# Potential of a point charge in a thin dielectric film: solution key

**Problem.** A film fills $|z|<d/2$. Its relative permittivity is $\varepsilon$ for fields in the plane and $\varepsilon_z$ for fields along the normal. The half-space below has relative permittivity $\varepsilon_1$, the one above $\varepsilon_2$. Two like point charges $e_0$ lie in the mid-plane $z=0$ at separation $r$. Find their interaction energy $V(r)$ for a thin film of high permittivity, give its limits at small and large $r$, and evaluate it for a model of a freestanding MoS$_2$ monolayer.

**Premises and conventions.** The media are homogeneous, linear and local, the fields are static, and all permittivities are positive. SI units are used, and $V\to0$ as $r\to\infty$. For opposite charges $V$ changes sign. In-plane transforms follow

$$f(\mathbf r)=\int\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\mathbf r}f_q .$$

The abbreviations are

$$k=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad r_0=\frac{\varepsilon d}{2},\qquad \eta=\sqrt{\varepsilon\varepsilon_z},\qquad s=q\sqrt{\varepsilon/\varepsilon_z}.$$

They imply $\varepsilon_z s=\eta q$ and $sd/2=r_0q/\eta$.

## (a) Film of finite thickness

With one charge $e_0$ at the origin, Gauss's law inside the film reads

$$\varepsilon_z\phi_q''-\varepsilon q^2\phi_q=-\frac{e_0}{\varepsilon_0}\,\delta(z).$$

Above the film the bounded solution is proportional to $e^{-qz}$. Continuity of the potential and of the normal displacement then requires $\varepsilon_z\phi_q'=-\varepsilon_2q\,\phi_q$ on the film side of $z=d/2$. For $0<z<d/2$ the solution that obeys this condition is

$$\phi_q(z)=C\left[\cosh s\!\left(\tfrac d2-z\right)+\frac{\varepsilon_2}{\eta}\sinh s\!\left(\tfrac d2-z\right)\right].$$

Let $t=\tanh(sd/2)=\tanh(r_0q/\eta)$. Differentiation at $z=0^+$ gives

$$-\frac{\varepsilon_z\phi_q'(0^+)}{\phi_q(0)}=q\,y_2,\qquad y_i=\frac{\eta(\eta t+\varepsilon_i)}{\eta+\varepsilon_i t}.$$

By reflection, the lower half gives $\varepsilon_z\phi_q'(0^-)/\phi_q(0)=q\,y_1$. Integrating Gauss's law across $z=0$ gives $\varepsilon_z[\phi_q'(0^+)-\phi_q'(0^-)]=-e_0/\varepsilon_0$. Hence $q(y_1+y_2)\phi_q(0)=e_0/\varepsilon_0$, and the energy of the second charge has the transform

$$V_q^{(d)}=e_0\phi_q(0)=\frac{e_0^2}{\varepsilon_0\,q\,(y_1+y_2)} .$$

## (b) Thin-film limit in Fourier space

Let $\eta\to\infty$ and $\varepsilon\to\infty$ with $r_0$, $r$, $\varepsilon_1$ and $\varepsilon_2$ fixed. Since $d=2r_0/\varepsilon$, this means $d/r\to0$ and $\varepsilon_i/\varepsilon\to0$. An isotropic film, with $\eta=\varepsilon$, and a film with fixed $\varepsilon_z$ are both included.

At fixed $q$, $t\to0$ and $\eta t=\eta\tanh(r_0q/\eta)\to r_0q$. Therefore $y_i\to\varepsilon_i+r_0q$, and

$$\boxed{V_q=\frac{e_0^2}{2\varepsilon_0\,q\,(k+r_0q)}}$$

The normal permittivity $\varepsilon_z$ has dropped out.

## (c) Return to real space

The angular part of $d^2q$ gives $2\pi J_0(qr)$, so

$$V^{(d)}(r)=\frac{e_0^2}{2\pi\varepsilon_0}\int_0^\infty\frac{J_0(qr)}{y_1+y_2}\,dq .$$

To take the limit under the integral, split off the value at large $q$:

$$\frac1{y_1+y_2}=\frac1{2\eta}+g,\qquad g=\frac{2\eta-y_1-y_2}{2\eta(y_1+y_2)} .$$

**First term.** This is the field of the charge in unbounded film material. At height $z$ its components carry the factor $e^{-s|z|}$, and its value at $z=0$ is the limit $z\to0$. From

$$\int_0^\infty e^{-q\delta}J_0(qr)\,dq=\frac1{\sqrt{r^2+\delta^2}}$$

with $\delta\to0$, the term contributes $1/(2\eta r)$ to the integral. This vanishes as $\eta\to\infty$.

**Second term.** Take $\eta>\varepsilon_1,\varepsilon_2$, which holds near the limit. Then

$$0\le\eta-y_i=\frac{\eta(\eta-\varepsilon_i)(1-t)}{\eta+\varepsilon_it}\le\eta(1-t).$$

Because $\eta/(\eta+\varepsilon_it)\ge\tfrac12$, also $y_1+y_2\ge k+\eta t$. Together,

$$0\le g\le\frac{1-t}{k+\eta t}.$$

Write $X=r_0q/\eta$. From $e^{2X}\ge1+2X$ follows $t=\tanh X\ge X/(1+X)$. Hence $1-t\le1/(1+X)$ and $k+\eta t\ge(k+\eta X)/(1+X)$, so that

$$0\le g\le\frac1{k+r_0q}.$$

This bound does not depend on $\eta$. Its product with $|J_0(qr)|$ is integrable, since $|J_0(u)|\le1$ and $|J_0(u)|$ is bounded by a constant times $u^{-1/2}$. The dominated convergence theorem permits the limit under the integral, where $g\to1/[2(k+r_0q)]$:

$$V(r)=\frac{e_0^2}{4\pi\varepsilon_0}\int_0^\infty\frac{J_0(qr)}{k+r_0q}\,dq .$$

## (d) The Hankel integral

Substitute $q=k\tau/r_0$ and set $x=kr/r_0$:

$$V(r)=\frac{e_0^2}{4\pi\varepsilon_0r_0}\,F(x),\qquad F(x)=\int_0^\infty\frac{J_0(x\tau)}{1+\tau}\,d\tau .$$

**Laplace form.** Insert $1/(1+\tau)=\int_0^\infty e^{-u(1+\tau)}du$. The double integral converges absolutely because $|J_0(x\tau)|/(1+\tau)$ is integrable, so Fubini's theorem allows the order to be exchanged. The Laplace transform of $J_0$ used in (c) then gives

$$F(x)=\int_0^\infty\frac{e^{-u}}{\sqrt{u^2+x^2}}\,du=\int_0^\infty\frac{e^{-xv}}{\sqrt{1+v^2}}\,dv ,$$

where $u=xv$.

**Differential equation.** For $x>0$ the factor $e^{-xv}$ permits differentiation under the integral:

$$xF''+F'+xF=\int_0^\infty e^{-xv}\,\frac{x(1+v^2)-v}{\sqrt{1+v^2}}\,dv=-\int_0^\infty\frac{d}{dv}\!\left[e^{-xv}\sqrt{1+v^2}\right]dv=1 .$$

The Struve function

$$\mathbf H_0(x)=\sum_{n=0}^\infty\frac{(-1)^n(x/2)^{2n+1}}{\Gamma(n+\frac32)^2}$$

satisfies $x\mathbf H_0''+\mathbf H_0'+x\mathbf H_0=2/\pi$. Indeed, a term $a_nx^{2n+1}$ yields $(2n+1)^2a_nx^{2n}+a_nx^{2n+2}$. The coefficients obey $(2n+3)^2a_{n+1}=-a_n$, so what remains is $a_0=2/\pi$. Thus $\tfrac\pi2\mathbf H_0$ is a particular solution. The homogeneous equation is Bessel's equation of order zero, so

$$F=\frac\pi2\mathbf H_0+AJ_0+BY_0 .$$

**Constants.** Integrate the first Laplace form by parts. The boundary terms vanish, and

$$F(x)=\int_0^\infty e^{-u}\ln\frac{u+\sqrt{u^2+x^2}}{x}\,du .$$

Since $2u\le u+\sqrt{u^2+x^2}\le2u+x$, dominated convergence and $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, with Euler's constant $\gamma$, give

$$F(x)=\ln\frac2x-\gamma+o(1),\qquad x\to0 .$$

In the same limit $\mathbf H_0\to0$, $J_0\to1$ and $Y_0=\frac2\pi\left[\ln\frac x2+\gamma\right]+o(1)$. Comparison of the logarithms gives $B=-\pi/2$, and comparison of the constants gives $A=0$. The result is the Rytova–Keldysh potential:

$$\boxed{V(r)=\frac{e_0^2}{4\pi\varepsilon_0}\,\frac{\pi}{2r_0}\left[\mathbf H_0\!\left(\frac{kr}{r_0}\right)-Y_0\!\left(\frac{kr}{r_0}\right)\right]}$$

## (e) Limits

**Small separation.** After the thin-film limit has been taken, the expansion of $F$ for $kr\ll r_0$ gives

$$V(r)\simeq\frac{e_0^2}{4\pi\varepsilon_0r_0}\left[\ln\frac{2r_0}{kr}-\gamma\right].$$

**Large separation.** From $1-\tfrac12v^2\le(1+v^2)^{-1/2}\le1$ and the second Laplace form,

$$\frac1x-\frac1{x^3}\le F(x)\le\frac1x .$$

For $kr\gg r_0$ this gives

$$V(r)\simeq\frac{e_0^2}{4\pi\varepsilon_0kr},$$

the Coulomb energy in a medium of the mean permittivity $k$ of the surroundings.

## (f) Illustration: model of a freestanding MoS$_2$ monolayer

Vacuum on both sides means $\varepsilon_1=\varepsilon_2=1$ and $k=1$. The compiled lattice constant of 2H-MoS$_2$ is $c=$ 12.294 Å (300 K, arXiv:1605.07067). The 2H cell holds two layers, and the model assigns the film the thickness of one, $d=c/2=$ 6.147 Å. The in-plane permittivity is an assumed parameter, $\varepsilon=$ 15. Hence

$$r_0=\frac{\varepsilon d}2=\text{4.61 nm}.$$

At $r=$ 5 nm the argument is $x=r/r_0=$ 1.085, with $\mathbf H_0(x)=$ 0.6043 and $Y_0(x)=$ 0.1513. The boxed formula gives

$$V=\text{222.3 meV}.$$

Two like charges at this distance in vacuum without the film have the energy 288.0 meV, so the film lowers the interaction to a fraction 0.772 of that value.

The two energies merge at separations well above $r_0$, while at smaller $r$ the energy with the film rises more slowly than the Coulomb energy. The plot shows the thin-film result $V(r)$ and the energy in vacuum without the film, on logarithmic axes, for $k=1$ and $r_0=$ 4.61 nm held fixed.

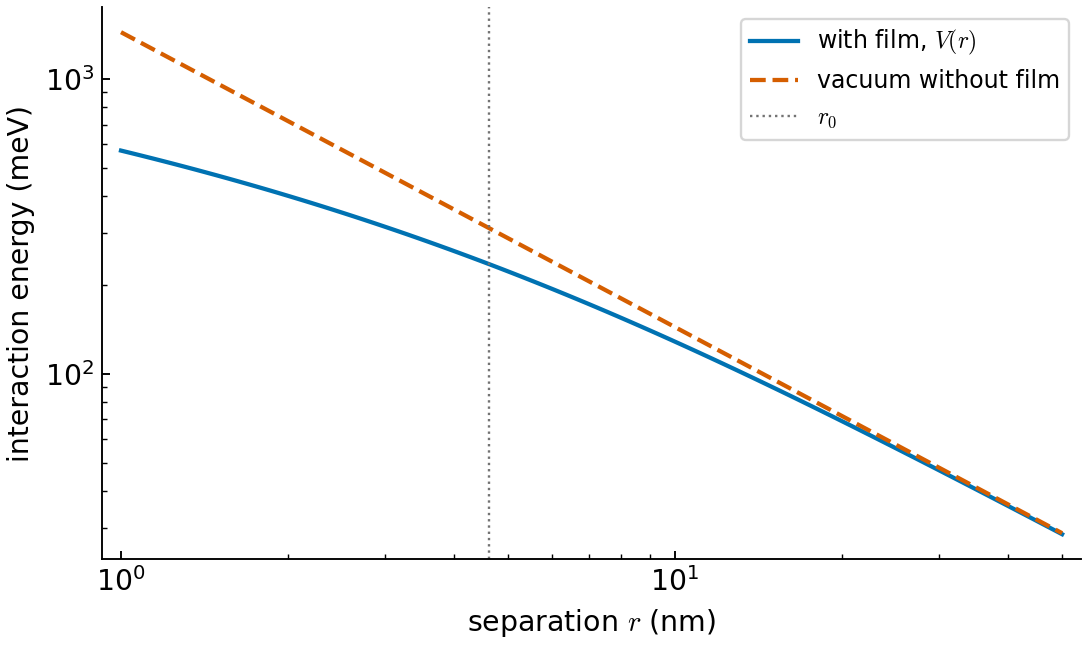

**Check of the thin-film limit.** For $k=1$ and equal surroundings, the formula of part (c) before the limit becomes

$$V^{(d)}(r)=\frac{e_0^2}{4\pi\varepsilon_0}\left[\frac1{\eta r}+\frac{\eta-1}{\eta}\int_0^\infty J_0(qr)\,\frac{1-t}{1+\eta t}\,dq\right].$$

The model takes $\varepsilon_z$ from the compiled bulk static value parallel to $c$, 6.28 (Pike 2018), so $\eta=$ 9.71. The integral then yields $V^{(d)}=$ 222.7 meV. Within this model, the thin-film formula and the finite-thickness expression differ by less than one per cent at the chosen separation.